Dear colleague,

Two density readings per run determine how fast O atoms recombine on the cold silica wall of your hole, and a second run tests the rate law. The data here are made up for the exercise. The hole has diameter $d=500$~nm, gas and wall are at $T=200$~K, and the atomic mass is $m=16$~amu. The density is $c_0$ at the mouth, $x=0$, and $c_1$ at depth $X=30~\mu$m, each with an independent relative standard error $\sigma=5\,\%$.

\begin{center}
\begin{tabular}{ccc}
Run & $c_0$ (cm$^{-3}$) & $c_1$ (cm$^{-3}$)\\ \hline
A & $1.0 \times 10^{13}$ & $1.7 \times 10^{12}$\\
B & $4.1 \times 10^{13}$ & $2.5 \times 10^{12}$
\end{tabular}
\end{center}

I model the hole as a semi-infinite cylinder in steady state, without gas-phase collisions. The sole loss is pair recombination, removing $k_sc^2$ atoms per unit wall area and time; $k_s$ is unknown. I assume diffuse re-emission and a profile varying slowly over one diameter, and use Fick's law with the Knudsen coefficient $D=\bar v d/3$, where $\bar v=\sqrt{8k_BT/\pi m}=514$~m/s. The wall area per volume is $4/d$, so
\begin{equation}
Dc''=k_2c^2,\qquad k_2=4k_s/d .
\end{equation}
Multiplying by $c'$ and integrating, with $c$ and $c'$ vanishing at infinity, gives $Dc'^2/2=k_2c^3/3$. On the decaying branch $c^{-1/2}$ therefore has the constant slope $\sqrt{k_2/6D}$, and
\begin{equation}
c=\frac{c_0}{(1+x/\ell)^2},\qquad
\ell=\sqrt{\frac{6D}{k_2c_0}}=d\sqrt{\frac{\bar v}{2k_sc_0}} .
\end{equation}
Dividing the wall loss by the incident flux $c\bar v/4$ gives the recombination probability per collision at the mouth, $\gamma_0=4k_sc_0/\bar v=2d^2/\ell^2$.

With $r=\sqrt{c_0/c_1}=1+X/\ell$, your readings invert to
\begin{equation}\label{eq:inverse}
\ell=\frac{X}{r-1},\qquad
k_s=\frac{\bar v d^2}{2X^2}\left(c_1^{-1/2}-c_0^{-1/2}\right)^2 .
\end{equation}
To first order in the errors $\epsilon_i=\delta c_i/c_i$, we have $\delta r/r=(\epsilon_0-\epsilon_1)/2$, hence
\begin{equation}
\frac{\delta\ell}{\ell}=\frac{r(\epsilon_1-\epsilon_0)}{2(r-1)},\qquad
\frac{\delta k_s}{k_s}=\frac{\epsilon_0-r\epsilon_1}{r-1}.
\end{equation}
Adding independent contributions in quadrature gives the relative standard errors
\begin{equation}
s_\ell=\frac{\sigma r}{\sqrt2\,(r-1)},\qquad
s_k=\frac{\sigma\sqrt{1+r^2}}{r-1},
\end{equation}
and $2s_\ell$ for $\gamma_0$. Both decrease with $r$, so at fixed $\sigma$ a deeper reading serves you better. The data yield:

\begin{center}
\begin{tabular}{cccccc}
Run & $\ell$ ($\mu$m) & $s_\ell$ (\%) & $\gamma_0$ & $k_s$ (cm$^4$/s) & $s_k$ (\%)\\ \hline
A & $21.0$ & $6.0$ & $0.0011$ & $1.45 \times 10^{-12}$ & $9.2$\\
B & $9.8$ & $4.7$ & $0.0052$ & $1.62 \times 10^{-12}$ & $6.8$
\end{tabular}
\end{center}

The shorter $\ell$ spans $20$ diameters, consistent with the assumed slow variation.

A common $k_s$ requires $\ell\propto c_0^{-1/2}$, predicting $\ell_A/\ell_B=2.02$; you find $2.14$. The two values of $\ln k_s$ differ by $0.96$ standard errors of their difference, so pair recombination passes. A loss linear in $c$ would make $\ln(c_0/c_1)$ independent of the supply. Between your runs it changes by $10$ times the standard error $2\sigma$ of that change, which rejects linear loss.

Pair recombination and linear loss are compared with your readings in the figure, where each law is fitted to run A and then, with its rate constant held fixed, predicts the profile $c(x)$ of run B from $c_0$ alone. Linear loss gives parallel straight lines on the logarithmic scale, whereas pair recombination makes the denser run fall faster. At $X=30~\mu$m you read $2.5 \times 10^{12}$~cm$^{-3}$ in run B, close to the $2.7 \times 10^{12}$~cm$^{-3}$ predicted for pair recombination and well below the $7.0 \times 10^{12}$~cm$^{-3}$ for linear loss.

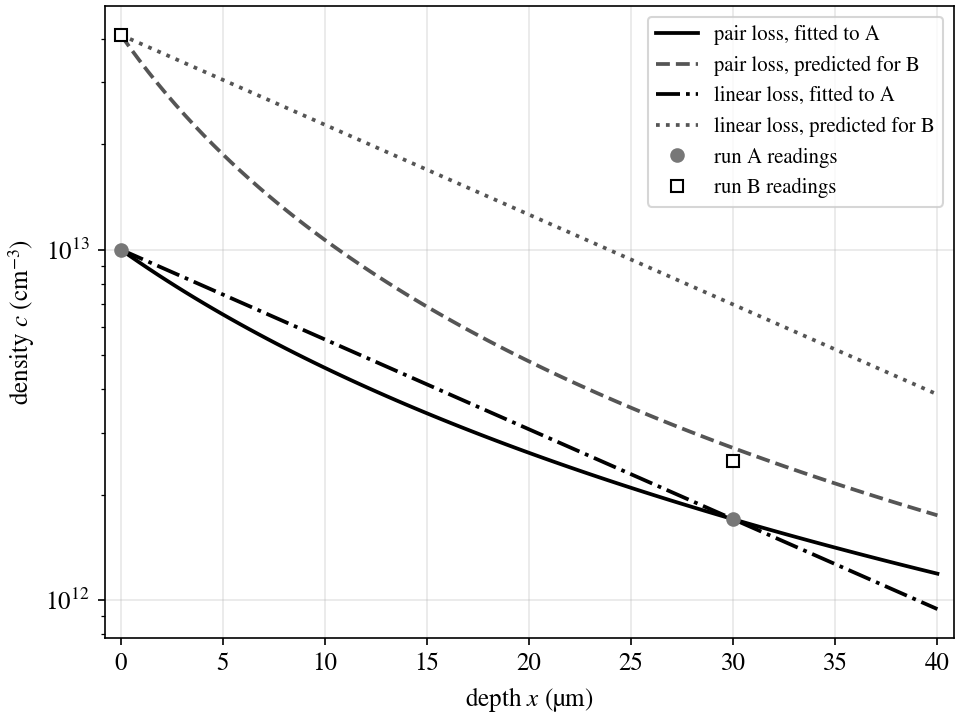

Averaging $\ln k_s$ with weights $s_k^{-2}$ gives, for this model wall,
\begin{equation}
k_s=1.56 \times 10^{-12}~\mathrm{cm^4/s},\qquad
k_2=1.25 \times 10^{-7}~\mathrm{cm^3/s},
\end{equation}
with relative standard error $(\sum s_k^{-2})^{-1/2}=5.5\,\%$.

Errors shared by both runs survive this averaging. A calibration factor $f$ multiplying all densities leaves $r$, $\ell$ and $\gamma_0$ unchanged but divides $k_s$ by $f$. From Eq.~\eqref{eq:inverse}, the shared errors contribute
\begin{equation}
\frac{\delta k_s}{k_s}=-\frac{\delta f}{f}+2\frac{\delta d}{d}-2\frac{\delta X}{X}+\frac{\delta T}{2T}.
\end{equation}
Overestimating the diameter by $10$~nm thus raises your $k_s$ by $4\,\%$. Relative densities suffice for $\ell$ and $\gamma_0$; for $k_s$ you need the absolute calibration.